# The large-$q$ tail of the form factor and the nuclear cusp

**Student:** The form factor of an atom is supposed to fall as $q^{-4}$, with a coefficient fixed by the electron density at the nucleus. But it is an integral over the whole atom. How can a single point control it?

**Lecturer:** Through the kink that the density has there. We shall derive the kink from the Schrödinger equation and follow it through the Fourier transform. Measure lengths in the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_e e^2)$, wave numbers in $1/a_0$ and energies in $E_h=\hbar^2/(m_e a_0^2)$.

The first premise is that $N$ non-relativistic electrons move around a fixed point nucleus of charge $Ze$ at the origin, in a normalised antisymmetric bound state:

$$H\psi=E\psi,\qquad H=\sum_{i=1}^{N}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac{1}{r_{ij}} .$$

Write $\mathbf r$ for the position of electron 1, and $X$ for the other positions together with all spins. The electron density is

$$n(\mathbf r)=N\int|\psi(\mathbf r,X)|^2\,dX ,$$

where the integral includes the spin sums. The form factor is defined as $\int n(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r$, with $q=4\pi\sin\theta/\lambda$ for wavelength $\lambda$ and scattering angle $2\theta$.

**Student:** That depends on the direction of $\mathbf q$ unless the atom is spherical.

**Lecturer:** So let $f(q)$ be its average over the directions of $\mathbf q$, and $\rho(r)$ the average of $n$ over the directions of $\mathbf r$. The average of $e^{i\mathbf q\cdot\mathbf r}$ is $\tfrac12\int_{-1}^{1}e^{iqr\mu}\,d\mu=\sin(qr)/(qr)$, and therefore

$$f(q)=\frac{4\pi}{q}\int_0^\infty r\rho(r)\sin(qr)\,dr,\qquad f(0)=N. \tag{1}$$

We need two more premises, both about regularity.

The second premise concerns $\psi$. In a fixed ball about $\mathbf r=0$ it is continuous in $\mathbf r$, and $|\psi|$ and $|\nabla_1\psi|$ are bounded by a square-integrable function $M(X)$. When the other electrons are away from the nucleus and from one another, their kinetic terms $\nabla_j^2\psi$ stay bounded as $\mathbf r\to0$.

The third premise is that $\rho(r)$ has three continuous derivatives for $r\ge0$, one-sided at the origin, and that $\rho$ and these derivatives decay exponentially at large $r$.

## The cusp

**Student:** The potential is infinite at the nucleus. How do you get a finite slope out of that?

**Lecturer:** By integrating across the singularity. Fix $X$ with the other electrons away from the nucleus and from one another; the excluded configurations have measure zero. Let $\psi_0=\psi(0,X)$, and let $\bar\psi(r)$ be the average of $\psi$ over a sphere of radius $r$. Integrate the Schrödinger equation over a small ball $r<\eta$.

The gradient is bounded, so no flux comes from the origin itself, and Gauss's theorem gives for the kinetic term of electron 1

$$-\tfrac12\int_{r<\eta}\nabla_1^2\psi\,d^3r=-2\pi\eta^2\,\bar\psi'(\eta).$$

Since $\psi=\psi_0+O(r)$, its attraction to the nucleus gives

$$-Z\int_{r<\eta}\frac{\psi}{r}\,d^3r=-2\pi Z\eta^2\psi_0+O(\eta^3).$$

**Student:** And the other electrons? They screen the nucleus, so I expect an effective charge in place of $Z$.

**Lecturer:** Their repulsion is bounded inside a small enough ball, because none of them is in it. So are their kinetic terms, their attraction to the nucleus and the term $E\psi$. A bounded function integrates to $O(\eta^3)$. Divide the whole equation by $2\pi\eta^2$ and let $\eta\to0$. All those terms vanish, which leaves Kato's cusp condition with the bare charge:

$$\bar\psi'(0)=-Z\psi_0. \tag{2}$$

**Student:** That is the average of $\psi$. The density needs the average of $|\psi|^2$, and the average of a square is not the square of the average.

**Lecturer:** They agree to first order in $r$. Put $\psi=\psi_0+\delta$, where $|\delta|\le Mr$ by the bound on the gradient. Equation (2) says $\bar\delta=-Zr\psi_0+o(r)$, so

$$\overline{|\psi|^2}=|\psi_0|^2+2\,\mathrm{Re}\left(\psi_0^*\,\bar\delta\right)+\overline{|\delta|^2}=|\psi_0|^2\,(1-2Zr)+o(r).$$

The difference quotient $\left(\overline{|\psi|^2}-|\psi_0|^2\right)/r$ is bounded by the integrable function $2M^2$. By dominated convergence we may take the limit $r\to0$ under the integral over $X$, and obtain

$$\rho'(0)=-2Z\rho(0). \tag{3}$$

## The transform

**Student:** I still see no reason why the rest of the atom should drop out of (1).

**Lecturer:** Put $g(r)=r\rho(r)$ and integrate by parts three times. Every boundary term at infinity vanishes by the third premise. At the origin the sine vanishes and the cosine equals one:

$$\int_0^\infty g\sin qr\,dr=\frac{g(0)}{q}+\frac1q\int_0^\infty g'\cos qr\,dr,$$

$$\int_0^\infty g'\cos qr\,dr=-\frac1q\int_0^\infty g''\sin qr\,dr,$$

$$\int_0^\infty g''\sin qr\,dr=\frac{g''(0)}{q}+\frac1q\int_0^\infty g'''\cos qr\,dr.$$

Now $g(0)=0$, and $g''=2\rho'+r\rho''$ gives $g''(0)=2\rho'(0)$. Substituting the three lines into (1),

$$q^4f(q)=-8\pi\rho'(0)-4\pi\int_0^\infty g'''(r)\cos qr\,dr. \tag{4}$$

The rest of the atom sits in the last integral. Because $g'''$ is absolutely integrable, the Riemann–Lebesgue lemma sends that integral to zero as $q\to\infty$. Insert the cusp (3) and restore the units:

$$\boxed{\;C\equiv\lim_{q\to\infty}q^4f(q)=\frac{16\pi Z}{a_0}\,\rho(0)\;} \tag{5}$$

This holds for every state that meets the three premises, whatever the number of electrons and however they are correlated.

**Student:** Then take the $2p$ state of hydrogen. Its density vanishes at the nucleus, and you predict a coefficient of zero.

**Lecturer:** Correctly so. Equation (5) gives the leading term, $f\sim C/q^4$, when $\rho(0)>0$. When $\rho(0)=0$ it says that $f$ falls faster than $q^{-4}$. Back in atomic units, your state has $\rho=r^2e^{-r}/(96\pi)$, and (1) gives $f=(1-q^2)/(1+q^2)^4$, which behaves as $-q^{-6}$.

**Student:** A limit also doesn't tell me how large $q$ has to be.

**Lecturer:** For that, extend the third premise to five derivatives. Two more integrations by parts turn the integral in (4) into $-g^{(4)}(0)/q^2+o(q^{-2})$, and $g^{(4)}(0)=4\rho'''(0)$. Hence

$$f(q)=\frac{16\pi Z\rho(0)}{q^4}+\frac{16\pi\rho'''(0)}{q^6}+o(q^{-6}). \tag{6}$$

The second term is small against the first when $q^2\gg|\rho'''(0)|/[Z\rho(0)]$. For a two-electron model we shall turn this into a bound in terms of $Z$.

## The converse

**Student:** Can I recover $\rho(0)$ from $f$ without relying on the cusp?

**Lecturer:** Yes. Equation (1) is the three-dimensional Fourier transform of the continuous, integrable function $\rho(|\mathbf r|)$. Since $|f|\le N$, and $f=O(q^{-4})$ by (4), $f$ is absolutely integrable over $\mathbf q$-space. The Fourier inversion theorem then holds at every point. At the origin, with $d^3q=4\pi q^2\,dq$,

$$\boxed{\;\rho(0)=\frac{1}{(2\pi)^3}\int f\,d^3q=\frac{1}{2\pi^2}\int_0^\infty q^2f(q)\,dq\;} \tag{7}$$

**Student:** Your integrand decays as slowly as $q^{-2}$. If I stop at some finite $Q$, I lose part of the answer.

**Lecturer:** You do, and (5) says how much. Call the truncated value $\rho_Q$. The missing part is $(2\pi^2)^{-1}\int_Q^\infty q^2f\,dq=C/(2\pi^2Q)+o(1/Q)$, so

$$\rho_Q\equiv\frac{1}{2\pi^2}\int_0^Q q^2f\,dq=\rho(0)\left(1-\frac{8Z}{\pi Q}\right)+o(1/Q). \tag{8}$$

Dividing $\rho_Q$ by the bracket removes the error of order $1/Q$.

## Two electrons at general $Z$

**Student:** Suppose I use a variational wave function with its energy minimised. Does it obey (5)?

**Lecturer:** It obeys (4) and (7) if its density meets the third premise. But (3) came from the Schrödinger equation, which a trial function need not satisfy. Compare two assumed trial functions, each a spin singlet with both electrons in one normalised orbital $\varphi$, so that $\rho=2\varphi^2$.

Both densities are built from the normalised exponential $p_\beta(r)=\beta^3e^{-\beta r}/(8\pi)$. Its transform by (1) is $\beta^4/(\beta^2+q^2)^2$, and its mean of $1/r$ is $\beta/2$. By Poisson's equation its potential is $[1-(1+\beta r/2)e^{-\beta r}]/r$. Integrating that potential against $p_\gamma$ gives the repulsion

$$J(\beta,\gamma)=\frac{\beta\gamma\,(\beta^2+3\beta\gamma+\gamma^2)}{2(\beta+\gamma)^3}.$$

Model A has $\varphi\propto e^{-\zeta r}$, so $\rho_A=2p_{2\zeta}$. The kinetic energy of the pair is $\int|\nabla\varphi|^2d^3r=\zeta^2$, the attraction is $-2Z\zeta$, and the repulsion is $J(2\zeta,2\zeta)=5\zeta/8$. Their sum is least at $\zeta=Z-5/16$, where $E_A=-\zeta^2$. Then

$$\rho_A(0)=\frac{2\zeta^3}{\pi},\qquad f_A(q)=\frac{32\zeta^4}{(4\zeta^2+q^2)^2}.$$

Define for each model, with its own $f$ and $\rho(0)$, the ratio

$$R(q)=\frac{q^4f(q)}{16\pi Z\rho(0)},$$

which tends to one when (5) holds. Model A gives $R_A\to\zeta/Z=1-5/(16Z)$. Its tail carries the screened charge, so minimising the energy does not enforce (5).

**Student:** Then can a model show screening and still have the right cusp?

**Lecturer:** Model B does. Take $\varphi\propto e^{-Zr}\cosh\kappa r$ with $0\le\kappa<Z$. The hyperbolic cosine has zero slope at the origin, so the cusp holds for any $\kappa$, while the decay constant at large $r$ is $Z-\kappa$. Squaring gives three exponentials, with exponents $\beta_j=2(Z-\kappa),\,2Z,\,2(Z+\kappa)$ and coefficients $c_j=1,2,1$. With $S=\sum_jc_j\beta_j^{-3}$ and weights $w_j=c_j/(S\beta_j^3)$,

$$\rho_B=2\sum_jw_jp_{\beta_j},\qquad \rho_B(0)=\frac{1}{\pi S},\qquad f_B(q)=\frac2S\sum_j\frac{c_j\beta_j}{(\beta_j^2+q^2)^2}.$$

The same three contributions make up the energy, whose minimum fixes $\kappa$:

$$E_B=\frac{w_1\beta_1^2+w_2\beta_1\beta_3+w_3\beta_3^2}{4}-Z\sum_jw_j\beta_j+\sum_{i,j}w_iw_jJ(\beta_i,\beta_j). \tag{9}$$

The ratio is

$$R_B(q)=\frac{1}{8Z}\sum_j\frac{c_j\beta_j}{(1+\beta_j^2/q^2)^2},$$

and it tends to one because $\sum_jc_j\beta_j=8Z$. Next use $1-2x<(1+x)^{-2}<1$ for $x>0$, together with $\sum_jc_j\beta_j^3=32Z^3+48Z\kappa^2$:

$$0<1-R_B(q)<\frac{8Z^2+12\kappa^2}{q^2}<\frac{20Z^2}{q^2}. \tag{10}$$

The middle expression is the size of the relative correction in (6). In ordinary units, (10) shows that $qa_0\gg Z$ is sufficient for the asymptote along the whole two-electron series of this model.

## Numbers for Li⁺

**Student:** Then show me how large the differences are for an actual value of $Z$.

**Lecturer:** Take Li⁺, with $Z$ = 3; the numbers are those of the two models. Model A has $\zeta$ = 2.6875 $a_0^{-1}$, an energy of -7.2227 $E_h$ and $\rho_A(0)$ = 12.4 $a_0^{-3}$. Minimising (9) gives $\kappa$ = 0.771 $a_0^{-1}$, the lower energy -7.2348 $E_h$ and $\rho_B(0)$ = 13.92 $a_0^{-3}$. By (5), the tail coefficient of model B is $C$ = 2098 $a_0^{-4}$.

| $qa_0$ | $f_B$ | $C/q^4$ | $R_B$ | $R_A$ |
|---|---|---|---|---|
| 3 | 1.14 | 25.9 | 0.044 | 0.051 |
| 10 | 0.111 | 0.210 | 0.527 | 0.539 |
| 30 | 0.00238 | 0.00259 | 0.918 | 0.841 |
| 100 | 2.08 × 10⁻⁵ | 2.10 × 10⁻⁵ | 0.992 | 0.891 |
| $\infty$ | 0 | 0 | 1 | 0.896 |

By (10), $f_B$ lies within a fraction 0.01 of its asymptote once $qa_0$ exceeds 89.0, that is, for $q$ above 168 Å⁻¹.

The two ratios rise almost together and then part: $R_B$ tends to one, as the cusp requires, while $R_A$ levels off at $\zeta/Z$ = 0.896. Both are plotted against $qa_0$ for $Z$ = 3, with $\zeta$ and $\kappa$ fixed at their energy minima. The vertical line marks $qa_0$ = 89.0, beyond which (10) guarantees that $1-R_B$ is below 0.01.

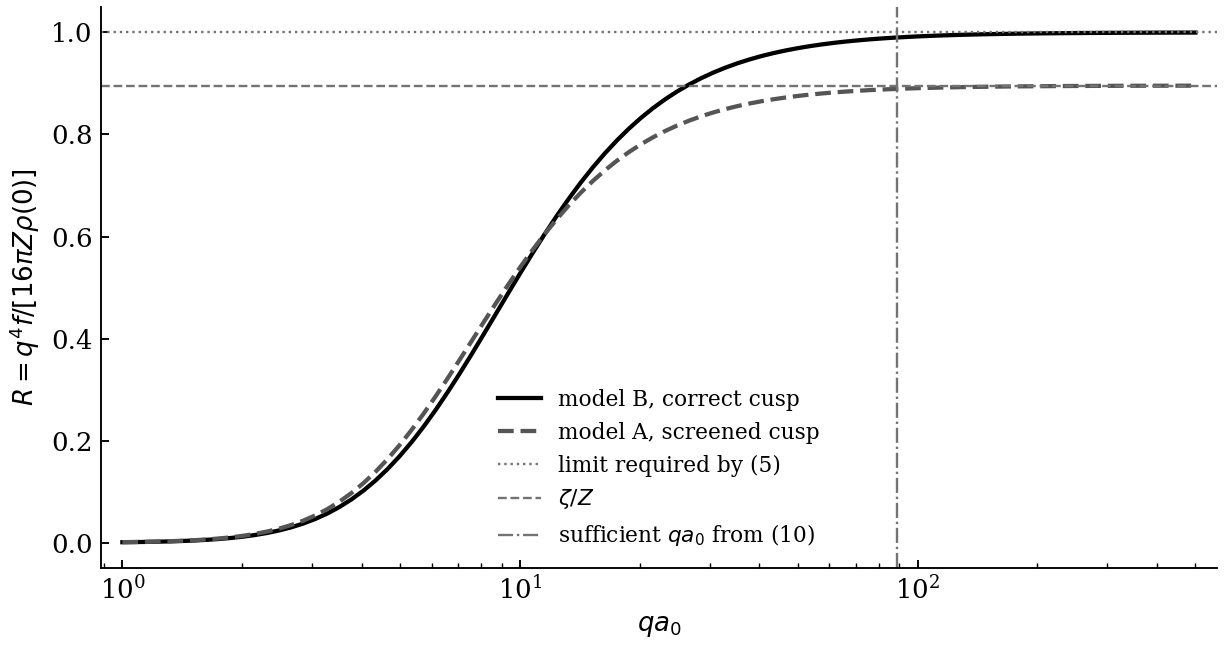

For the converse, stop the integral (7) at $Qa_0$ = 60. Model B then gives $\rho_Q$ = 12.16 $a_0^{-3}$, short of $\rho_B(0)$ by a fraction 0.126, where (8) predicts 0.127. Dividing by the bracket in (8) gives 13.93 $a_0^{-3}$, against the model's 13.92 $a_0^{-3}$.